\section{Electron--hole symmetry of the Fermi function and the hole density}

A valence band that is nearly full can be counted in two ways: by its electrons or by its empty states. The second count has the same mathematical form as the count of electrons in a nearly empty conduction band. This section derives that correspondence, obtains the hole density from it, and relates the difference of the electron and hole densities to the total number of electrons.

\subsection{Premises and conventions}

The derivation rests on the following premises.
\begin{enumerate}
\item The electrons occupy independent one-electron states. Two spin directions count as two states, so each state holds zero or one electron.
\item The electrons are in equilibrium at temperature $T>0$ with chemical potential $E_F$, the Fermi level. We write $\beta=1/(k_BT)$.
\item The valence bands have a density of states $g_v(E)$ per unit volume and energy, spin included, which vanishes above the edge $E_v$. The conduction bands have a density of states $g_c(E)$, which vanishes below the edge $E_c>E_v$. The total number of valence-band states per unit volume,
\begin{equation}
N_{\rm val}=\int g_v(E)\,dE ,
\label{eq:nval}
\end{equation}
is finite.
\item Electrons in localised dopant states are counted separately from those in the bands.
\end{enumerate}
All electron energies $E$, including $E_F$, $E_v$ and $E_c$, are measured upward from one common zero. The electron density $n$ is the number of occupied conduction-band states per unit volume. The hole density $p$ is the number of empty valence-band states per unit volume.

\subsection{The symmetry}

In the grand canonical ensemble a single state of energy $E$ has relative weight $1$ when empty and $e^{-\beta(E-E_F)}$ when occupied. Its mean occupation is therefore
\begin{equation}
f(E)=\frac{e^{-\beta(E-E_F)}}{1+e^{-\beta(E-E_F)}}
=\frac{1}{e^{\beta(E-E_F)}+1}.
\label{eq:fermi}
\end{equation}
Put $E=E_F+x$, where $x$ is any real energy. The probability that this state is empty is
\begin{equation}
1-f(E_F+x)=\frac{e^{\beta x}}{e^{\beta x}+1}
=\frac{1}{1+e^{-\beta x}} .
\end{equation}
The last expression is Eq.~\eqref{eq:fermi} evaluated at $E=E_F-x$. Hence
\begin{equation}
\boxed{\,1-f(E_F+x)=f(E_F-x)\,}
\label{eq:sym}
\end{equation}
A state at a given distance below the Fermi level is empty with the same probability as a state at that distance above it is occupied. Setting $x=0$ gives $f(E_F)=1/2$.

\subsection{Holes as fermions with chemical potential $-E_F$}

Equation~\eqref{eq:sym} can be read as a statement about a second kind of particle. Label the valence states by $i$, with energies $E_i$ and occupations $n_i\in\{0,1\}$, and define hole occupations $h_i=1-n_i$, which also take the values $0$ and $1$. The exponent that governs the grand canonical weight of the valence electrons contains
\begin{equation}
\sum_i (E_i-E_F)\,n_i
=\sum_i (E_i-E_F)+\sum_i\bigl[(-E_i)-(-E_F)\bigr]h_i .
\label{eq:weights}
\end{equation}
The first sum on the right does not depend on the occupations, so it multiplies every weight by the same factor and cancels on normalisation. The second sum has the form of the left-hand side, with the replacements
\begin{equation}
E_i\;\to\;\varepsilon_i=-E_i,\qquad E_F\;\to\;\mu_h=-E_F .
\label{eq:map}
\end{equation}
Holes are thus independent fermions with energy $\varepsilon=-E$ and chemical potential $\mu_h=-E_F$. Their mean occupation is
\begin{equation}
1-f(E)=\frac{1}{e^{\beta(\varepsilon-\mu_h)}+1}
=\frac{1}{e^{\beta(E_F-E)}+1},
\label{eq:fh}
\end{equation}
in agreement with Eq.~\eqref{eq:sym}.

The value $-E_F$ belongs to the energy scale $\varepsilon=-E$. If the hole energy is measured instead from the band edge, as the depth $w=E_v-E=\varepsilon+E_v$, the chemical potential shifts by the same constant and becomes $E_v-E_F$. The difference $\varepsilon-\mu_h=w-(E_v-E_F)$, and with it the occupation, is unchanged.

\subsection{The hole density in electron form}

By the definition of $p$ and Eq.~\eqref{eq:fh},
\begin{equation}
p=\int_{-\infty}^{E_v} g_v(E)\,[1-f(E)]\,dE
=\int_0^\infty \frac{g_v(E_v-w)}{e^{\beta[w-(E_v-E_F)]}+1}\,dw .
\label{eq:pgeneral}
\end{equation}
The second form follows from $E=E_v-w$: the sign in $dE=-dw$ is absorbed by exchanging the limits. The electron density, with the height $w=E-E_c$ as variable, is
\begin{equation}
n=\int_{E_c}^{\infty} g_c(E) f(E)\,dE
=\int_0^\infty \frac{g_c(E_c+w)}{e^{\beta[w-(E_F-E_c)]}+1}\,dw .
\label{eq:ngeneral}
\end{equation}
The two integrals have the same structure. The reduced levels that enter them are
\begin{equation}
\eta_v=\frac{E_v-E_F}{k_BT},\qquad
\eta_c=\frac{E_F-E_c}{k_BT}.
\label{eq:eta}
\end{equation}
Each is negative when the Fermi level lies in the gap.

\subsection{Parabolic band edges}

To evaluate Eq.~\eqref{eq:pgeneral}, we add a model for the density of states. Let a valence band be isotropic and parabolic, $E=E_v-\hbar^2k^2/(2m_v)$ with $m_v>0$. States with depth less than $w$ fill a sphere of radius $k=\sqrt{2m_vw}/\hbar$ in wave-vector space. With two spin states per wave vector and a density $1/(2\pi)^3$ of wave vectors per unit volume of the crystal, their number is
\begin{equation}
G(w)=\frac{2}{(2\pi)^3}\,\frac{4\pi k^3}{3}
=\frac{(2m_vw)^{3/2}}{3\pi^2\hbar^3}.
\end{equation}
Differentiation with respect to $w$ gives
\begin{equation}
g_v(E_v-w)=\frac{1}{2\pi^2}\left(\frac{2m_v}{\hbar^2}\right)^{3/2}\sqrt{w}.
\label{eq:dos}
\end{equation}
If several such bands with masses $m_j$ share the edge $E_v$, their densities of states add. Equation~\eqref{eq:dos} then holds with $m_v^{3/2}=\sum_j m_j^{3/2}$, and $m_v$ is called the density-of-states mass.

We use Eq.~\eqref{eq:dos} in the integral for $p$ at all depths. Substituting it into Eq.~\eqref{eq:pgeneral} and setting $w=k_BT\,u$ yields
\begin{equation}
p=\frac{1}{2\pi^2}\left(\frac{2m_vk_BT}{\hbar^2}\right)^{3/2}
\int_0^\infty\frac{\sqrt{u}\,du}{e^{u-\eta_v}+1}.
\end{equation}
Define the normalised Fermi--Dirac integral and the effective density of states by
\begin{equation}
\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{u}\,du}{e^{u-\eta}+1},
\qquad
N_v=2\left(\frac{m_vk_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:defs}
\end{equation}
The prefactor of the integral, multiplied by $\sqrt\pi/2$, equals $N_v$, because
\begin{equation}
\frac{\sqrt\pi}{2}\,\frac{2^{3/2}}{2\pi^2}=\frac{1}{\sqrt2\,\pi^{3/2}}
=\frac{2}{(2\pi)^{3/2}} .
\end{equation}
The hole density is therefore
\begin{equation}
\boxed{\,p=N_v\,\mathcal F_{1/2}\!\left(\frac{E_v-E_F}{k_BT}\right)}
\label{eq:pfd}
\end{equation}
For the conduction bands we assume the corresponding form, Eq.~\eqref{eq:dos} with $w=E-E_c$ and a density-of-states mass $m_c$ that represents all conduction-band valleys together. The same steps then give $n=N_c\,\mathcal F_{1/2}(\eta_c)$, where $N_c$ follows from $N_v$ on replacing $m_v$ by $m_c$.

\subsection{The nondegenerate limit, with bounds}

Let $z=e^{\eta-u}>0$. The integrand of $\mathcal F_{1/2}$ contains
\begin{equation}
\frac{1}{e^{u-\eta}+1}=\frac{z}{1+z}.
\end{equation}
Since $1-z^2<1$, we have $1-z<1/(1+z)<1$, and multiplication by $z$ gives
\begin{equation}
z-z^2<\frac{z}{1+z}<z .
\label{eq:zbounds}
\end{equation}
The integrals needed are
\begin{equation}
\frac{2}{\sqrt\pi}\int_0^\infty\!\sqrt u\,e^{-u}du=1,\qquad
\frac{2}{\sqrt\pi}\int_0^\infty\!\sqrt u\,e^{-2u}du=\frac{1}{2^{3/2}},
\end{equation}
where the second follows from the first by the substitution $u\to u/2$. Integrating Eq.~\eqref{eq:zbounds} with weight $(2/\sqrt\pi)\sqrt u$ yields
\begin{equation}
e^{\eta}\left(1-\frac{e^{\eta}}{2^{3/2}}\right)<\mathcal F_{1/2}(\eta)<e^{\eta}.
\label{eq:bounds}
\end{equation}
When $e^{\eta_v}\ll1$, that is, when the Fermi level lies several $k_BT$ above the valence-band edge, both bounds approach $e^{\eta_v}$ and
\begin{equation}
\boxed{\,p\simeq N_v\,e^{-(E_F-E_v)/(k_BT)}\,}
\label{eq:pmb}
\end{equation}
This expression exceeds the value from Eq.~\eqref{eq:pfd} by less than the fraction $e^{\eta_v}/2^{3/2}$ of itself.

The same inequality shows how deep into the band the parabolic form is used. By Eq.~\eqref{eq:zbounds}, the part of $\mathcal F_{1/2}(\eta_v)$ from depths greater than $u_0k_BT$ is less than $e^{\eta_v}Q(u_0)$, with
\begin{equation}
Q(u_0)=\frac{2}{\sqrt\pi}\int_{u_0}^\infty\!\sqrt u\,e^{-u}du
=2\sqrt{\frac{u_0}{\pi}}\,e^{-u_0}+\operatorname{erfc}\sqrt{u_0}.
\label{eq:tail}
\end{equation}
The closed form results from one integration by parts followed by the substitution $u=s^2$. Dividing by the lower bound in Eq.~\eqref{eq:bounds}, whenever that bound is positive, shows that these depths supply less than the fraction $Q(u_0)/(1-e^{\eta_v}/2^{3/2})$ of the holes in the parabolic model.

\subsection{What $n-p$ counts}

We return to general densities of states with finite $N_{\rm val}$. The number of electrons per unit volume in all the bands is
\begin{align}
N_{\rm band}&=\int g_c f\,dE+\int g_v f\,dE \nonumber\\
&=\int g_c f\,dE+\int g_v\,dE-\int g_v(1-f)\,dE \nonumber\\
&=n+N_{\rm val}-p .
\end{align}
Consequently
\begin{equation}
\boxed{\,n-p=N_{\rm band}-N_{\rm val}\,}
\label{eq:excess}
\end{equation}
The difference $n-p$ is the number of band electrons in excess of exactly filled valence bands. It is negative when the bands contain fewer electrons than that.

This count leads directly to the neutrality condition of a compensated semiconductor. Take as reference a neutral, homogeneous crystal with filled valence bands, empty conduction bands and neutral dopants. Let $N_A^-$ be the density of acceptors that have each gained one electron, and $N_D^+$ the density of donors that have each lost one. If the crystal remains neutral everywhere, the electron number per unit volume does not change, so $(n-p)+N_A^--N_D^+=0$, or
\begin{equation}
p-n=N_A^--N_D^+ .
\label{eq:neutral}
\end{equation}

\subsection{Illustration: p-type silicon}

Consider homogeneous, neutral p-type silicon at 300 K with the Fermi level 0.2 eV above the valence-band edge. The band gap is 1.12 eV at 300 K (compiled value, listed by Wing, 2021). The density-of-states masses are assumed parameters of the model: $m_v=$ 0.8 $m_e$ and $m_c=$ 1.1 $m_e$, where $m_e$ is the free-electron mass. The densities below are therefore those of this model.

The thermal energy is $k_BT=$ 25.9 meV, and Eq.~\eqref{eq:eta} gives $\eta_v=$ −7.74. A state at the valence-band edge is empty with probability 4.36 × 10⁻⁴. By Eq.~\eqref{eq:sym}, this is also the probability that a state 0.2 eV above the Fermi level would be occupied.

Equation~\eqref{eq:defs} gives $N_v=$ 1.80 × 10¹⁹ cm$^{-3}$, and Eq.~\eqref{eq:pmb} then yields
\begin{equation}
p\simeq N_v\,e^{\eta_v},
\end{equation}
which is 7.84 × 10¹⁵ cm$^{-3}$. According to Eq.~\eqref{eq:bounds}, the fractional excess of this value over the Fermi--Dirac result, relative to the value itself, is less than $e^{\eta_v}/2^{3/2}$, which equals 1.54 × 10⁻⁴ to three figures. With $u_0=$ 10, Eq.~\eqref{eq:tail} shows that less than the fraction 1.7 × 10⁻⁴ of the model's holes lie deeper than 10 $k_BT$ below the edge.

The plot below shows the hole density from Eq.~\eqref{eq:pfd} and its nondegenerate limit, Eq.~\eqref{eq:pmb}, as the Fermi level is varied at fixed $T=$ 300 K and $m_v=$ 0.8 $m_e$. The curves merge when the Fermi level lies several $k_BT$ above the valence-band edge. They separate as it approaches the edge, where the exponential is too large by a factor of 1.31, and the discrepancy grows further once the Fermi level enters the band.

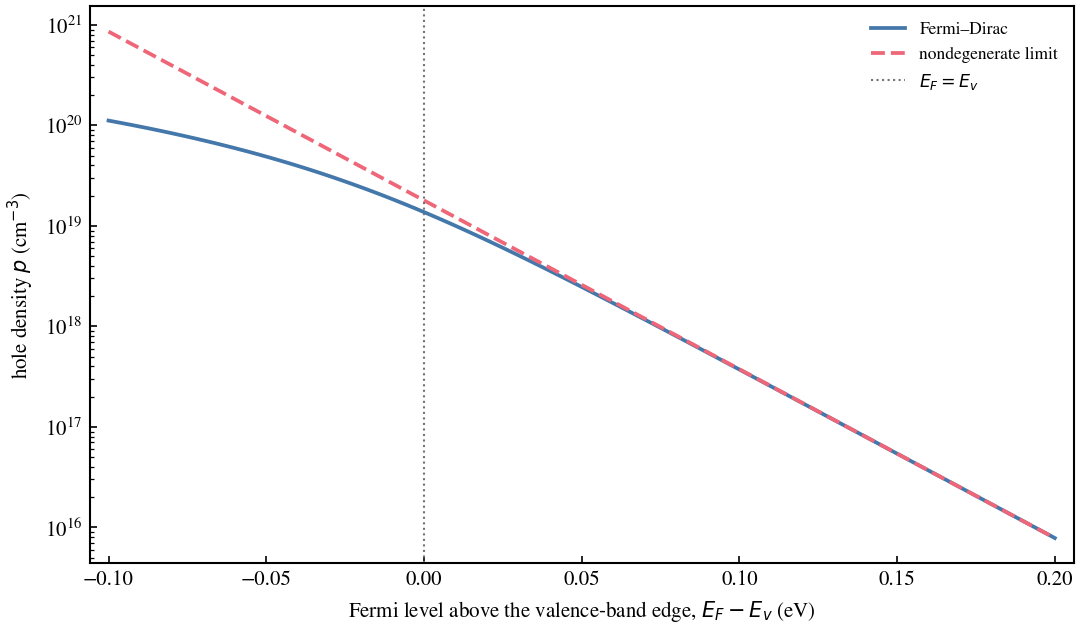

The conduction-band edge lies 0.920 eV above the Fermi level. With $N_c=$ 2.90 × 10¹⁹ cm$^{-3}$, the electron density is $n=$ 1.01 × 10⁴ cm$^{-3}$, which is smaller than $p$ by more than ten orders of magnitude. The bands therefore hold $p-n=$ 7.84 × 10¹⁵ electrons per cm$^3$ fewer than exactly filled valence bands would. By Eq.~\eqref{eq:neutral}, this deficit equals the net density of ionised acceptors, $N_A^--N_D^+$.